Dipolar coupling of two spins ½: limits and scaling

Premises

Two spins ½ with gyromagnetic ratios γ₁, γ₂ > 0 are point dipoles at a fixed distance r. The unit vector n joining them has polar angles θ and φ. The z axis points against the static field B₀, so the Zeeman Hamiltonian is ω₁I₁z + ω₂I₂z with positive Larmor frequencies ωⱼ = γⱼB₀. Spin operators are dimensionless, and I± = Ix ± iIy. Hamiltonians are divided by ħ, so energies are angular frequencies. There is no other coupling and no relaxation. Write

ω₀ = (ω₁ + ω₂)/2,  Δ = ω₁ − ω₂ ≥ 0,  P = P₂(cos θ) = (3cos²θ − 1)/2.

The weight of a line is the squared matrix element of I₁₊ + I₂₊ between its two levels.

Problem 1. Find the scale of the coupling and the dimensionless parameters.

Solution. The energy is bilinear in the moments μⱼ = ħγⱼIⱼ. The product μ₀ħ²γ₁γ₂ has the dimension of energy times volume, and r is the sole length, so the frequency scale is μ₀ħγ₁γ₂/r³. The dipole energy (μ₀/4πr³)[μ₁·μ₂ − 3(μ₁·n)(μ₂·n)] fixes the factor:

H_DD = b[3(I₁·n)(I₂·n) − I₁·I₂],  b = −μ₀γ₁γ₂ħ/(4πr³).  (1)

Put d = bP. A rotation about z removes φ and leaves the Zeeman term unchanged. The four frequencies b, ω₀, Δ and k_BT/ħ then leave θ and three ratios, chosen for d ≠ 0 as

ε = b/ω₀,  x = Δ/|d|,  y = ħω₀/(k_BT).

If r is multiplied by s while B₀ and T are divided by s³, these ratios are unchanged. The spectrum keeps its shape and all its frequencies are divided by s³.

Problem 2. Sort H_DD by the change of m = m₁ + m₂ and find the secular couplings.

Solution. Insert I·n = Iz cos θ + ½ sin θ [I₊ exp(−iφ) + I₋ exp(iφ)] and I₁·I₂ = I₁zI₂z + ½(I₁₊I₂₋ + I₁₋I₂₊) into (1). This gives H_DD = b(A + B + C + D + E + F), with

A = 2P I₁zI₂z  (m unchanged)
B = −(P/2)(I₁₊I₂₋ + I₁₋I₂₊)  (m unchanged)
C = (3/2) sin θ cos θ exp(−iφ)(I₁zI₂₊ + I₁₊I₂z)  (m → m + 1)
D = C†  (m → m − 1)
E = (3/4) sin²θ exp(−2iφ) I₁₊I₂₊  (m → m + 2)
F = E†  (m → m − 2).

Under the Zeeman evolution Iⱼ± acquires the factor exp(±iωⱼt). Thus A is static, B oscillates at Δ, C and D at ω₁ and ω₂, and E and F at ω₁ + ω₂. For |b| ≪ ω₁, ω₂, first-order perturbation theory drops C to F.

For like spins, Δ = 0, both A and B are static:

H_like = bP(3I₁zI₂z − I₁·I₂).  (2)

The triplet levels are ±ω₀ + d/2 for m = ±1 and −d for m = 0. The singlet lies at zero and has no matrix element of I₁₊ + I₂₊. The lines are at ω₀ ± 3d/2, a doublet of splitting 3|bP|.

For unlike spins, Δ ≫ |d|, B is dropped as well:

H_unlike = 2bP I₁zI₂z.  (3)

The levels are ω₁m₁ + ω₂m₂ + 2d m₁m₂. The lines are at ω₁ ± d and ω₂ ± d, two doublets of splitting 2|bP|.

Problem 3. Keeping A and B, follow the spectrum from x = 0 to x ≫ 1.

Solution. The states |↑↑⟩ and |↓↓⟩ stay at ±ω₀ + d/2. The states |↑↓⟩ and |↓↑⟩ have diagonal elements −d/2 ± Δ/2 and are coupled by −d/2. Their eigenvalues are

−d/2 ± R/2,  R = √(Δ² + d²) = |d|√(1 + x²).

An eigenvector cos χ|↑↓⟩ + sin χ|↓↑⟩ has sin 2χ = ∓d/R. Both its transitions have the weight (cos χ + sin χ)² = 1 ∓ d/R. For either sign of d the four lines are

outer: ω₀ ± (R/2 + |d|), each of weight 1 + |d|/R,
inner: ω₀ ± (R/2 − |d|), each of weight 1 − |d|/R.  (4)

Small x. Since R = |d|(1 + x²/2 + …), the outer lines are separated by

|d|(3 + x²/2 + …).  (5)

The inner lines appear at ω₀ ± (|d|/2)(1 − x²/2 + …) with weight x²/2 + …. The corrections to the like-spin doublet are therefore quadratic in the offset.

Large x. Now R = Δ + d²/(2Δ) + …. The lines pair into doublets of splitting 2|d| centred at

ω₁ + d²/(4Δ) and ω₂ − d²/(4Δ),  (6)

with weights 1 ± 1/x + …. The weights approach their limit as 1/x, and the distance between the centres approaches Δ with a relative correction 1/(2x²).

Crossover. The two terms under the root are equal at x = 1, where the ratio of inner to outer weight is (√2 − 1)/(√2 + 1) = 0.172. At x = √3 the inner lines coincide at ω₀, leaving three lines spaced by 2|d| with weights 3/2, 1, 3/2. The splittings 3|d| and 2|d| belong to different pairs of lines: the first is the distance between the outer lines at x = 0, and the second is the distance between the lines at ω₀ + R/2 ± |d| for every x.

The line positions (ω − ω₀)/|d| are plotted against x at fixed d, each labelled by its sign in (4). The outer lines start from the like-spin doublet at ±3/2, while the inner lines start at ±1/2 with zero weight and cross at x = √3. At large x the two lines of each sign, always 2|d| apart, form the unlike-spin doublets about ω₁ and ω₂.

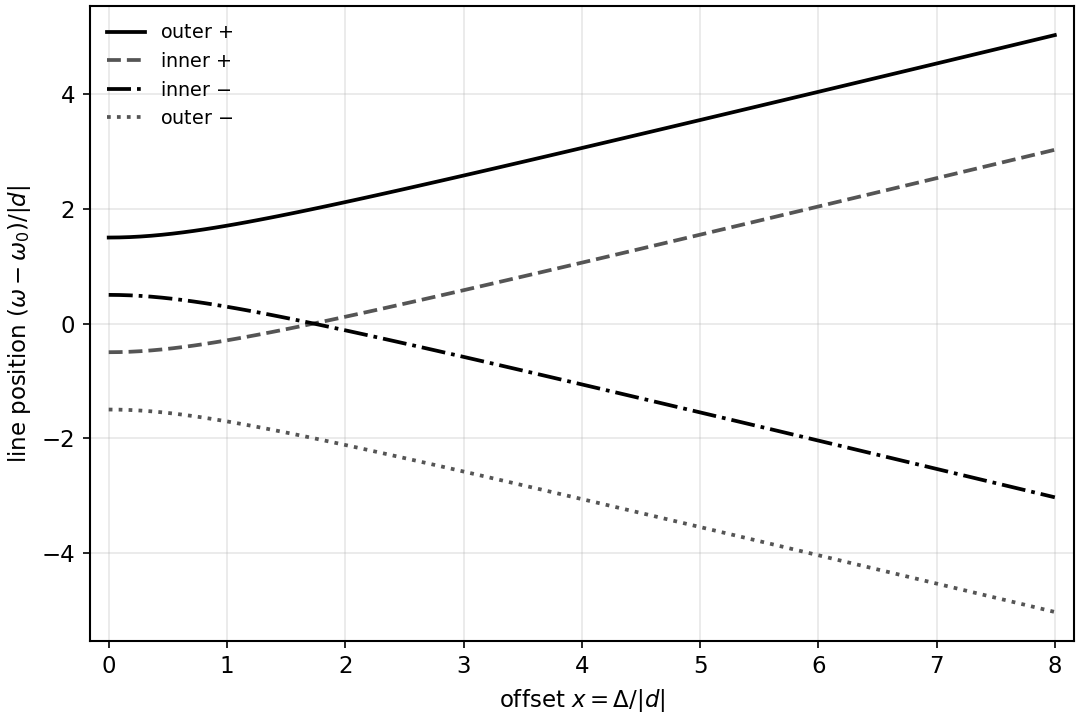

Problem 4. For like spins keep all six terms. Find the high-field and low-field limits.

Solution. H_DD is symmetric under exchange of the spins, so the singlet remains decoupled at zero. For φ = 0 the triplet matrix in the order m = 1, 0, −1 has the rows

(ω₀ + d/2,  g,  f)
(g,  −d,  −g)
(f,  −g,  −ω₀ + d/2),

where g = 3b sin θ cos θ/(2√2) and f = (3/4)b sin²θ. Expanding the determinant gives, for the eigenvalues λ,

(λ − b/2)²(λ + b) = ω₀²(λ + d).  (7)

Call the roots λ₋ ≤ λ₀ ≤ λ₊. Their sum is zero and the sum of their squares is 2ω₀² + 3b²/2. The lines λ₊ − λ₀ and λ₀ − λ₋ therefore have the signed difference S and the mean ω_c given by

S = −3λ₀,  ω_c² = ω₀² + (3/4)(b² − λ₀²).  (8)

High field, |ε| ≪ 1. Write (7) as λ = −d + (λ − b/2)²(λ + b)/ω₀² and iterate once from λ = −d. Then (8) gives

S = 3b[P − (ε²/4)(1 − P)(1 + 2P)² + …],  (9)

ω_c = ω₀ + (3b²/8ω₀)(1 − P²) + ….  (10)

The terms C to F shift the centre as 1/(r⁶B₀) and change the splitting as 1/(r⁹B₀²). Both corrections vanish at θ = 0, where C to F are zero. The shift (10) is largest at P = 0, where it equals 3b²/(8ω₀).

Low field, ω₀ ≪ |b|. At B₀ = 0 the roots are b/2, twice, and −b. The transition frequency is 3|b|/2 for every θ. Iterating (7) about the single root gives

λ = −b − (2ω₀²/3b) sin²θ + ….

For the double root put λ = b/2 + u and use b/2 + d = (3/2)b cos²θ. Then u² = ω₀²[cos²θ + (2u/3b) sin²θ + …], and for ω₀ ≪ |b cos θ|

λ = b/2 ± ω₀ cos θ + (ω₀²/3b) sin²θ + ….

The roles of the two interactions are exchanged: the coupling sets the line position 3|b|/2, and the field splits the line by 2ω₀|cos θ|.

Crossover. At θ = 0 the roots are b/2 ± ω₀ and −b, and two levels cross at ω₀ = 3|b|/2. At θ = π/2 the roots are b/2 and −b/4 ± √(ω₀² + 9b²/16). The field dependence of this pair turns from quadratic to linear at ω₀ = 3|b|/4.

Problem 5. Examine the limits of the angle.

Solution. Near the field axis P = 1 − 3θ²/2 + …. Near the perpendicular P = −1/2 + (3/2)(θ − π/2)² + …. At both orientations a small tilt changes the splitting in second order. P vanishes at the magic angle θ_m = arccos(1/√3) = 54.74°. With ψ = θ − θ_m in radians,

P = −√2 ψ + ψ²/2 + ….

Two crossovers lie near this zero. First, for a small offset Δ ≪ |b| the condition x > 1 holds, to leading order, in the window

|ψ| < Δ/(√2|b|).  (11)

A pair that is nearly like at θ = 0 thus becomes unlike close to θ_m.

Second, for Δ = 0 equation (9) leaves the splitting S = −(3/4)bε² at θ_m. By (8), S vanishes when λ₀ = 0, which by (7) requires P = ε²/4. For |ε| ≪ 1 the zero of the splitting is displaced to

ψ = −ε²/(4√2).  (12)

Problem 6. Find the temperature dependence of the like-spin doublet of (2).

Solution. Put η = 3d/(2ω₀), with |η| < 1, so that the lines lie at ω₀(1 ± η). Take the strength of a line as its weight times the Boltzmann population difference. The weights are equal, so the strengths are proportional to

W₊ = 1 − exp[−y(1 + η)],  W₋ = exp[y(1 − η)] − 1.

Their asymmetry is

Q = (W₋ − W₊)/(W₋ + W₊) = [cosh y − exp(ηy)]/sinh y.  (13)

For y ≪ 1 this is Q = −η + (1 − η²)y/2 + …. For y(1 − |η|) ≫ 1 it is Q = 1 − 2 exp[−y(1 − η)] + …. At low temperature the line at ω₀ − 3d/2 survives, and its side of ω₀ gives the sign of d.

For |η| ≪ 1 there are two crossovers. The two high-temperature terms are equal in size at y = 2|η|, and saturation sets in at y = 1. The temperatures are

T₁ = ħω₀²/(3|d|k_B),  T₂ = ħω₀/k_B.  (14)

Problem 7. Evaluate the scales for one pair of ¹⁹F neighbours in CaF₂ at B₀ = 10 T, treated as an isolated pair.

Solution. The compiled lattice constant is a = 5.466 Å (Råsander 2015). In the fluorite structure the anions occupy the sites (±1/4, ±1/4, ±1/4)a of each cubic cell. They form a simple cubic lattice of spacing r = a/2 = 2.733 Å.

Model the nuclei as fixed spins ½ with an assumed γ/2π = 40 MHz/T. For the unlike case replace one partner by a spin ½ with an assumed γ₂/2π = 10 MHz/T at the same distance. All the numbers below are those of this model.

Equation (1) gives b/2π = −5.19 kHz for the like pair and −1.30 kHz for the unlike pair. The secular splittings, divided by 2π, are:

cos²θ = 1, P = 1: like 15.6 kHz, unlike 2.60 kHz
cos²θ = 1/2, P = 1/4: like 3.90 kHz, unlike 0.649 kHz
cos²θ = 1/3, P = 0: both zero
cos²θ = 0, P = −1/2: like 7.79 kHz, unlike 1.30 kHz.

Field. For the like pair ω₀/2π = 400 MHz and |ε| = 1.30 × 10⁻⁵. The crossovers of Problem 4 lie at 0.195 mT for θ = 0 and 0.0974 mT for θ = π/2, so the pair is in the high-field regime. At θ_m the centre shift (10) is 0.0253 Hz and the residual splitting is 6.57 × 10⁻⁷ Hz. The displacement (12) has the size 2.98 × 10⁻¹¹ rad.

Offset. Give the like pair an assumed fractional offset κ = Δ/ω₀ = 10⁻⁶ at unchanged b and ω₀. Then Δ/2π = 400 Hz, and x = 0.0770 at θ = 0. By (5) the outer separation grows by 15.4 Hz, and each inner line has the weight 0.00297. The window (11) has a half-width of 3.1°. Since Δ grows with the field, x reaches 1 at θ = 0 when B₀ = |b|/(κγ) = 130 T. The like-spin regime is thus bounded on both sides: |b| ≪ ω₀ ≪ |d|/κ.

For the unlike pair at θ = 0, x = 2.31 × 10⁵, and the shifts in (6) have the size 0.00140 Hz.

Temperature. For the like pair with Δ = 0 and θ = 0, (14) gives T₁ = 493 K and T₂ = 19.2 mK. At 300 K the asymmetry is Q = 5.15 × 10⁻⁵.

Problem 8. Find how the other fluorine sites contribute as their distance grows.

Solution. For a rigid lattice of equivalent like spins ½ with the couplings (2), Van Vleck's theorem gives the second moment of the line in the high-temperature limit:

M₂ = (9/4) Σₖ dₖ²,  (15)

where k runs over the partners of one spin. A single partner gives (3d/2)², the squared half-splitting of the doublet. From here on r and b denote the nearest-neighbour values.

The six nearest neighbours lie along the cube axes. For a field with direction cosines e₁, e₂, e₃ they give

Σ P² = (3/2)[3(e₁⁴ + e₂⁴ + e₃⁴) − 1].

This equals 3 along [100], 3/4 along [110] and 0 along [111]. Taken alone, this shell gives √M₂/2π = 13.5 kHz along [100] and 6.75 kHz along [110].

Along [111] all six nearest bonds are at the magic angle, and the first contribution comes from the twelve sites at √2 r. Six have cos²θ = 2/3 and six have cos²θ = 0, so each has P² = 1/4. Their squared coupling constant is b²/8. Hence they contribute (9/4)(3/8)b² to M₂. Every term of (15) is non-negative, so √M₂/2π is at least 4.77 kHz in this orientation.

For the sites beyond a radius ρ ≫ r, replace the lattice by a uniform density 1/r³. The angular mean of P² is 1/5, so their contribution is

(9/4)(b²/5) ∫ (r/ρ′)⁶ 4πρ′² dρ′/r³ = (3π/5) b² (r/ρ)³,

with ρ′ running from ρ to infinity. The sum (15) therefore converges, with a remainder falling as ρ⁻³. At a fixed field direction the root-mean-square width is |b| times a pure number and scales as γ²/a³.